FLOAT-ZONE PURIFICATION WITH SIMULTANEOUS EVAPORATION
A three-state model for aluminium in silicon

1. Result

One pass of a mixed molten zone along a rod of uniform solute concentration C₀ leaves

Cs(x)/C₀ = k/(k+q) + k [1 − 1/(k+q)] exp[−(k+q)x/L],   q = E Af/(v Ac).

Symbols:
- x: distance of the freezing interface from the head of the rod
- L, v: zone length and travel speed
- Ac, Af: cross-section of the rod and free surface of the melt
- k: ratio Cs/CL at the freezing interface, CL being the concentration in the melt
- E: evaporation coefficient, a velocity; the loss per area and time is E CL

Concentrations are atoms per volume.

2. Premises

- L, v, Ac, Af, k and E are constant, with k > 0 and q ≥ 0.
- The melt is uniformly mixed. Solute does not diffuse in the solid.
- Solid and liquid silicon have equal density, and silicon itself does not evaporate. The zone volume Ac L is then constant.
- Low-pressure argon carries the aluminium vapour away; none returns to the melt.
- The zone starts with CL = C₀, so there is no loss before travel begins.
- Feed remains ahead of the zone: 0 ≤ x ≤ l − L for a rod of length l.

3. Smallest model: one atom, three states

An aluminium atom in the zone is in the liquid (ℓ). It can pass to the crystal (c) or to the vapour (g), and it returns from neither.

Rates per atom. The zone holds CL Ac L atoms.
- Freezing removes k CL v Ac atoms per time. Per atom: k v/L.
- Evaporation removes E CL Af atoms per time. Per atom: E Af/(Ac L) = q v/L.

Measure travel in zone lengths, y = x/L = vt/L. The rates per unit y are then k and q. With s = k + q, the probabilities obey

dpℓ/dy = −s pℓ,   dpc/dy = k pℓ,   dpg/dy = q pℓ.

For an atom that is in the liquid at y = 0:

pℓ = e^(−sy),   pc = (k/s)(1 − e^(−sy)),   pg = (q/s)(1 − e^(−sy)).

The three add to 1. As y → ∞ the atom ends in the crystal with probability k/(k+q) and in the vapour with probability q/(k+q). The plateau of the result is this branching ratio.

4. From one atom to the rod

Let N₀ = C₀ Ac L be the number of atoms in the first zone. Travel by dη melts in N₀ dη further atoms. An atom that enters at η is still liquid at y with probability e^(−s(y−η)). The expected liquid content is therefore

N(y)/N₀ = e^(−sy) + ∫₀^y e^(−s(y−η)) dη
        = e^(−sy) + (1 − e^(−sy))/s
        = 1/s + (1 − 1/s) e^(−sy).

The zone volume is constant, so N/N₀ = CL/C₀. Multiplication by k gives Cs/C₀, which is the formula of section 1, transient included.

5. Comparison with the general mass balance

For the whole zone, gain by melting minus losses by freezing and evaporation gives

L dCL/dx = C₀ − k CL − q CL,   CL(0) = C₀.

Inserting CL/C₀ = 1/s + (1 − 1/s) e^(−sy) satisfies both the equation and the starting value. A linear first-order equation with a given starting value has one solution, so the three-state model and the mass balance agree at each x in the stated range.

Consequences:
- Head: Cs(0) = k C₀, whatever q is.
- Slope: d(Cs/C₀)/dy = k(1 − s) e^(−sy). The profile rises for s < 1, is flat for s = 1 and falls for s > 1.
- Far from the head: Cs → C₀ k/(k+q). For q = 0 this is the feed concentration C₀.
- At fixed k and y > 0, larger q lowers Cs, because both terms in the first line for N(y)/N₀ decrease with s.

6. Numbers

Model rod: radius a = 25 mm, length l = 1000 mm, zone length L = 15 mm, speed v = 0.05 mm/s, feed C₀ = 10¹⁶ cm⁻³. Assumed solute parameters: k = 0.002 and E = 10⁻⁴ cm/s. The numbers below belong to this model.

Take the zone as a cylinder whose side is the free surface: Af = 2πaL and Ac = πa². Then

q = 2EL/(va) = 0.0240,   s = 0.0260,   L/s = 577 mm.

Plateau: k/(k+q) = 0.0769, or 7.69 × 10¹⁴ cm⁻³.

Profile after one pass, with the same k in both columns:

x (mm) | Cs/C₀ with evaporation | Cs/C₀ for q = 0
0 | 0.002 | 0.002
300 | 0.0324 | 0.0411
600 | 0.0504 | 0.0787
900 | 0.0612 | 0.115

Atom count at x = 900 mm, in units of N₀:
- supplied, 1 + y: 61
- still liquid: 30.6
- in the crystal: 2.34
- evaporated: 28.1

The last three add to the first. The evaporated amount is q/k = 12 times the crystallised amount, since both exits draw on the same liquid.

7. Is the plateau reached?

For s < 1 the relative shortfall from the plateau is

1 − Cs/Cs(∞) = (1 − s) e^(−sx/L).

It falls to δ, with 0 < δ < 1 − s, at

xδ = (L/s) ln[(1 − s)/δ].

For δ = 0.05 the model gives xδ = 1710 mm. The formula holds up to l − L = 985 mm, so this rod ends before the profile comes that close to its plateau. For this pass the full profile, not k/(k+q) alone, gives the concentration in the crystal.

8. Speed for a chosen plateau

Set k/(k+q) = P with 0 < P < 1. Then q = k(1/P − 1), and

v = 2EL/(aq) = 2EL P/[a k (1 − P)].

For P = 0.02, with k and E held at their assumed values, v = 0.0122 mm/s. Now s = k/P = 0.100, and the shortfall δ = 0.05 is reached at xδ = 434 mm, inside the range l − L. The slower pass both lowers the plateau and shortens the approach to it: each follows from the larger q.

Does the crystal reach its plateau before the feed ahead of the zone runs out? The plot shows Cs/C₀ up to x = l − L for v = 0.05 mm/s and v = 0.0122 mm/s, with k = 0.002, E = 10⁻⁴ cm/s, L = 15 mm and a = 25 mm held fixed; the horizontal lines mark k/(k+q). At the end of this range the faster pass is still rising, clearly below its plateau, while the slower one has levelled off at its own.

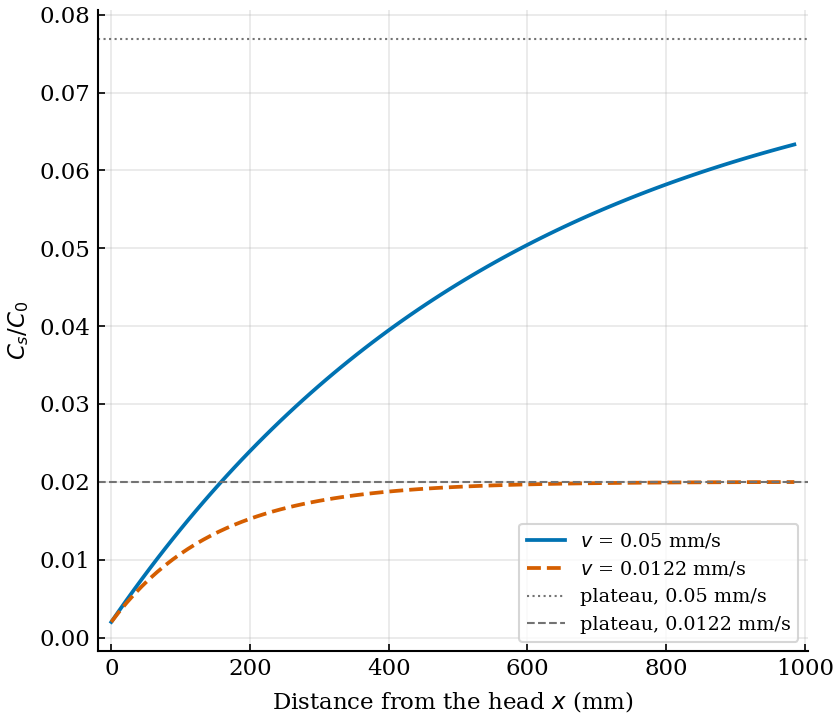

